# Linear lateral doping for a uniform surface field

A fully depleted silicon film above a grounded plate holds a voltage $V$ over a drift length $L$ with a uniform surface field $V/L$ when its donor density rises in proportion to the distance from the source end. The slope of that profile is fixed by $V$, by $L$ and by the electrostatic coupling of the film to the plate.

## Geometry and conventions

The system is the n-type drift region of a silicon-on-insulator (SOI) lateral double-diffused MOS transistor (LDMOS) in the off state. The coordinate $x$ runs from the body junction on the source side, $x=0$, to the drain, $x=L$. The coordinate $y$ points downward from the top surface of the silicon. Nothing varies along the third direction.

| Layer | Extent | Permittivity |
|---|---|---|
| Silicon film | $0<y<t_s$ | $\varepsilon_s$ |
| Buried oxide | $t_s<y<t_s+t_{ox}$ | $\varepsilon_{ox}$ |
| Plate (substrate) | $y\ge t_s+t_{ox}$ | conductor |

Units are SI, the permittivities are absolute, and $q>0$ is the elementary charge. The potential is $\psi(x,y)$ and the electric field is $\mathbf E=-\nabla\psi$. The surface potential is $\psi_s(x)=\psi(x,0)$, and the potential at the bottom of the film is $\psi_b(x)=\psi(x,t_s)$. The **surface field** is defined as

$$F_s(x)=\frac{d\psi_s}{dx}=-E_x(x,0),$$

so it is positive when the field points from drain to source.

## Premises

- **P1. Full depletion.** At the drain voltage $V>0$ the film contains no mobile carriers. Its charge density is $qN(x)$, where the net density of ionised donors $N$ is independent of depth.
- **P2. Oxide and plate.** The oxide and its interface with the film carry no charge. The plate is an equipotential at $\psi=0$.
- **P3. Top surface.** No electric flux crosses the top surface: $\partial\psi/\partial y=0$ at $y=0$.
- **P4. Ends.** The surface potential satisfies $\psi_s(0)=0$ and $\psi_s(L)=V$. Built-in potentials and work-function differences are set to zero.

Under P1 the potential in the film obeys Poisson's equation,

$$\frac{\partial^2\psi}{\partial x^2}+\frac{\partial^2\psi}{\partial y^2}=-\frac{qN(x)}{\varepsilon_s},\tag{1}$$

and under P2 it obeys Laplace's equation in the oxide. Two further premises define the quasi-two-dimensional model.

- **P5. One-dimensional oxide.** The term $\partial^2\psi/\partial x^2$ is dropped from Laplace's equation in the oxide.
- **P6. Parabolic film.** The potential in the film is taken to be quadratic in $y$, and Eq. (1) is imposed at $y=0$.

## Derivation

### Step 1. Replace the oxide by a boundary condition

By P5, $\partial^2\psi/\partial y^2=0$ in the oxide. The potential there falls linearly from $\psi_b$ at the interface to zero at the plate:

$$\psi(x,y)=\psi_b(x)\,\frac{t_s+t_{ox}-y}{t_{ox}}.$$

The interface is uncharged, so the normal component of the displacement is continuous across it. On the silicon side this requires

$$\varepsilon_s\left.\frac{\partial\psi}{\partial y}\right|_{y=t_s}=-\varepsilon_{ox}\,\frac{\psi_b}{t_{ox}}.\tag{2}$$

### Step 2. Fix the depth profile

By P6 the potential in the film is $\psi=\psi_s(x)+a_1(x)\,y+a_2(x)\,y^2$. Premise P3 gives $a_1=0$. Then $\psi_b=\psi_s+a_2t_s^2$, and the vertical derivative at the interface is $2a_2t_s$. Equation (2) becomes

$$2\varepsilon_s a_2t_s=-\frac{\varepsilon_{ox}}{t_{ox}}\left(\psi_s+a_2t_s^2\right).$$

Multiplying by $t_{ox}/\varepsilon_{ox}$ and collecting the terms in $a_2$ gives

$$a_2\left(t_s^2+2\,\frac{\varepsilon_s}{\varepsilon_{ox}}\,t_st_{ox}\right)=-\psi_s.$$

We write the bracket as $2\lambda^2$, which defines the characteristic length $\lambda$:

$$\lambda^2=\frac{t_s^2}{2}+\frac{\varepsilon_s}{\varepsilon_{ox}}\,t_st_{ox}.\tag{3}$$

Thus $a_2=-\psi_s/(2\lambda^2)$ and

$$\psi_b=\psi_s\left(1-\frac{t_s^2}{2\lambda^2}\right)=\psi_s\,\frac{\varepsilon_s t_st_{ox}}{\varepsilon_{ox}\lambda^2}.$$

The potential in both layers is now expressed through the surface potential:

$$\psi(x,y)=\psi_s(x)\times\begin{cases}1-\dfrac{y^2}{2\lambda^2}&\text{in the film,}\\[2ex]\dfrac{\varepsilon_s t_s\,(t_s+t_{ox}-y)}{\varepsilon_{ox}\lambda^2}&\text{in the oxide.}\end{cases}\tag{4}$$

### Step 3. Obtain the equation for the surface potential

At $y=0$, Eq. (4) gives $\partial^2\psi/\partial x^2=\psi_s''$ and $\partial^2\psi/\partial y^2=-\psi_s/\lambda^2$, where primes denote $d/dx$. Inserting these in Eq. (1) gives the quasi-two-dimensional equation

$$\psi_s''-\frac{\psi_s}{\lambda^2}=-\frac{qN(x)}{\varepsilon_s}.\tag{5}$$

### Step 4. Find the doping that a uniform field requires

If $F_s$ is constant, $\psi_s$ is linear in $x$, and P4 fixes it as $\psi_s=Vx/L$. The constant field is therefore $V/L$. Since $\psi_s''=0$, Eq. (5) reduces to $qN/\varepsilon_s=\psi_s/\lambda^2$, or

$$\boxed{N(x)=\frac{\varepsilon_sV}{q\lambda^2}\,\frac{x}{L}}\tag{6}$$

with $\lambda^2$ from Eq. (3).

### Step 5. Show that this doping is sufficient

Let the doping be given by Eq. (6), and write any solution of Eq. (5) that meets P4 as $\psi_s=Vx/L+w(x)$. Substitution leaves $w''=w/\lambda^2$ with $w(0)=w(L)=0$. The general solution is

$$w=A\sinh(x/\lambda)+B\cosh(x/\lambda).$$

The condition at $x=0$ gives $B=0$. The condition at $x=L$ then gives $A=0$, because $\sinh(L/\lambda)>0$. Hence $w=0$. Under P1–P6, Eq. (6) is both necessary and sufficient for $F_s=V/L$ along the whole drift region.

### Step 6. Check against the two-dimensional equations

Insert Eq. (4) in Eq. (1) at an arbitrary depth and use Eq. (5). The remainder in the film is

$$\nabla^2\psi+\frac{qN}{\varepsilon_s}=-\frac{y^2}{2\lambda^2}\,\psi_s''.$$

In the oxide the remainder is the term dropped in P5, which by Eq. (4) is also proportional to $\psi_s''$. Both vanish for $\psi_s=Vx/L$.

With the doping of Eq. (6), the potential of Eq. (4) therefore satisfies the two-dimensional Poisson and Laplace equations at every point, together with the conditions at the top surface, the interface and the plate. By the uniqueness theorem of electrostatics, it is the solution of the two-dimensional problem in which the end planes $x=0$ and $x=L$ carry the depth profiles of Eq. (4).

## Consequences

### Local charge balance

Differentiating Eq. (4) with $\psi_s=Vx/L$ gives the field in the film,

$$E_x=-\frac{V}{L}\left(1-\frac{y^2}{2\lambda^2}\right),\qquad E_y=\frac{V}{L}\,\frac{xy}{\lambda^2},\tag{7}$$

and the vertical field in the oxide,

$$E_{y,ox}=\frac{\varepsilon_s}{\varepsilon_{ox}}\,\frac{V}{L}\,\frac{x\,t_s}{\lambda^2}.\tag{8}$$

The charge per unit area on the plate is $-\varepsilon_{ox}E_{y,ox}$, which by Eq. (6) equals $-qN(x)\,t_s$. The donors in each vertical slice of the film are thus balanced by the plate charge beneath that slice, and they leave no net flux to change the lateral field.

### Largest field in the film

By Eq. (7), $|\mathbf E|$ at any depth $y>0$ increases with $x$. On the plane $x=L$, with $\eta=y^2/(2\lambda^2)$,

$$|\mathbf E|^2=\frac{V^2}{L^2}\left[(1-\eta)^2+\frac{2L^2}{\lambda^2}\,\eta\right].\tag{9}$$

The derivative of the bracket with respect to $\eta$ is $2(L^2/\lambda^2-1+\eta)$, which is positive for $L>\lambda$. For such a drift region the largest field in the film lies at the bottom corner on the drain side, $(x,y)=(L,t_s)$.

### Lowest peak surface field

Premise P4 gives $\int_0^L F_s\,dx=V$ for any doping. The maximum of $F_s$ is therefore at least $V/L$, and the linear profile attains this bound.

For comparison, take a uniform density $N_u$ and define $V_0=qN_u\lambda^2/\varepsilon_s$. The solution of Eq. (5) that meets P4 is

$$\psi_s=V_0+\frac{(V-V_0)\sinh(x/\lambda)-V_0\sinh[(L-x)/\lambda]}{\sinh(L/\lambda)}.$$

Differentiating and adding the two end values gives

$$F_s(0)+F_s(L)=\frac{V}{\lambda}\,\frac{1+\cosh(L/\lambda)}{\sinh(L/\lambda)}=\frac{V}{\lambda}\coth\frac{L}{2\lambda}.$$

This sum is independent of $N_u$, and the peak field is at least half of it. For $V_0=V/2$ the field is

$$F_s=\frac{V}{2\lambda}\,\frac{\cosh[(x-L/2)/\lambda]}{\sinh[L/(2\lambda)]},$$

which has equal maxima at the two ends and so attains that lower limit. The best uniform density is thus $N_u=\varepsilon_sV/(2q\lambda^2)$, the mean of Eq. (6), and its peak field is

$$F_u=\frac{V}{L}\,u\coth u,\qquad u=\frac{L}{2\lambda}.\tag{10}$$

Since $\tanh u<u$ for $u>0$, this exceeds $V/L$. Within Eq. (5), rearranging the same number of donors into a linear profile lowers the peak surface field by the factor $u\coth u$.

### Error in the dose

Multiply Eq. (6) by $1+\delta$, with $\delta>-1$, and keep $V$ and P1–P6 unchanged. A particular solution of Eq. (5) is $(1+\delta)Vx/L$. Adding the homogeneous solution that restores P4 gives

$$\psi_s=(1+\delta)\,\frac{Vx}{L}-\delta\,V\,\frac{\sinh(x/\lambda)}{\sinh(L/\lambda)}.$$

The surface field at the drain is then

$$F_s(L)=\frac{V}{L}\left[1-\delta\left(\frac{L}{\lambda}\coth\frac{L}{\lambda}-1\right)\right].\tag{11}$$

For a deficit of donors, $\delta<0$, the field increases with $x$, so Eq. (11) gives its peak. A profile designed for a voltage $V_d$ and operated at $V$ corresponds to $1+\delta=V_d/V$. A given linear profile therefore produces a uniform surface field at a single voltage, its design voltage.

## Numerical illustration

Consider an SOI LDMOS that holds $V$ = 200 V over a drift length $L$ = 15 µm. The relative permittivity of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). The assumed parameters are a film thickness of 1 µm, an oxide thickness of 2 µm and an oxide relative permittivity of 3.9. The results below belong to this model structure.

Equation (3) gives $\lambda^2$ = 6.50 µm², so $\lambda$ = 2.55 µm. The ratio $L/\lambda$ is 5.88, which meets the condition $L>\lambda$ used with Eq. (9).

| Quantity | Expression | Value |
|---|---|---|
| Uniform surface field | $V/L$ | 13.3 V/µm |
| Donor density at the drain | $N(L)$, Eq. (6) | 1.99 × 10¹⁶ cm⁻³ |
| Doping gradient | $N(L)/L$ | 1.33 × 10¹⁵ cm⁻³ per µm |
| Sheet density at the drain | $N(L)\,t_s$ | 1.99 × 10¹² cm⁻² |
| Vertical field in the film at $(L,t_s)$ | Eq. (7) | 30.8 V/µm |
| Largest field in the film | Eq. (9) at $y=t_s$ | 33.1 V/µm |
| Vertical field in the oxide at the drain | Eq. (8) | 92.3 V/µm |

The best uniform doping, 9.95 × 10¹⁵ cm⁻³, gives by Eq. (10) a peak surface field of 39.4 V/µm, which is 2.96 times $V/L$. A linear profile with an assumed dose deficit of 10 % gives by Eq. (11) a peak of 19.8 V/µm. The profile of Eq. (6), rising from zero at the body junction to 1.99 × 10¹⁶ cm⁻³ at the drain, holds the same 200 V with a surface field of 13.3 V/µm along the whole drift length.

A flat line at $V/L$ sets the profile of Eq. (6) apart when $F_s(x)$ is plotted for these three dopings at $V$ = 200 V, $L$ = 15 µm and $\lambda$ = 2.55 µm. The best uniform doping gives equal peaks at the two ends and only 4.15 V/µm in the middle. The dose deficit of 10 % lowers the field slightly on the source side and raises it within a few $\lambda$ of the drain, so that the area under each curve is the same voltage $V$.

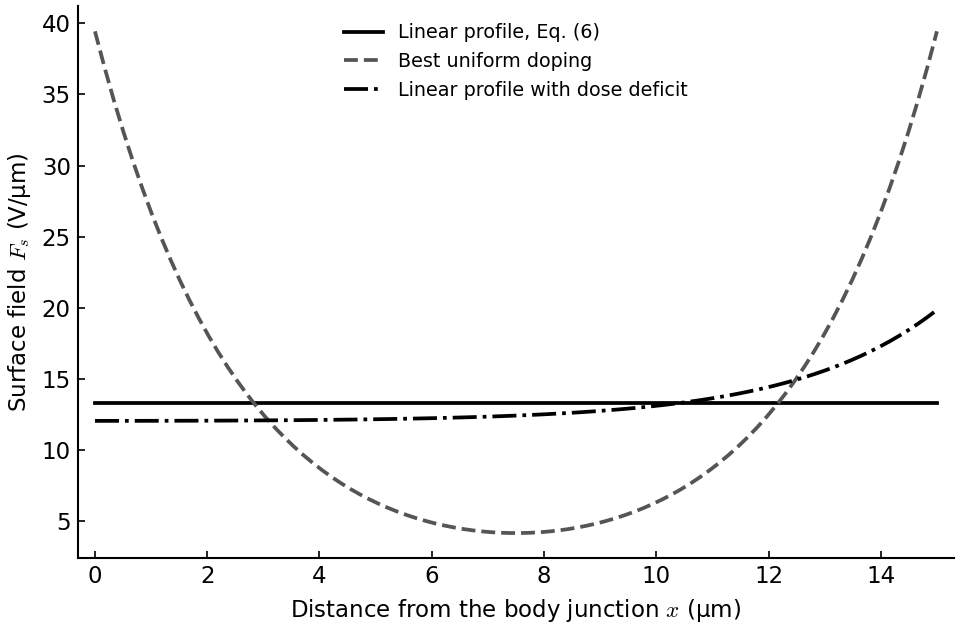

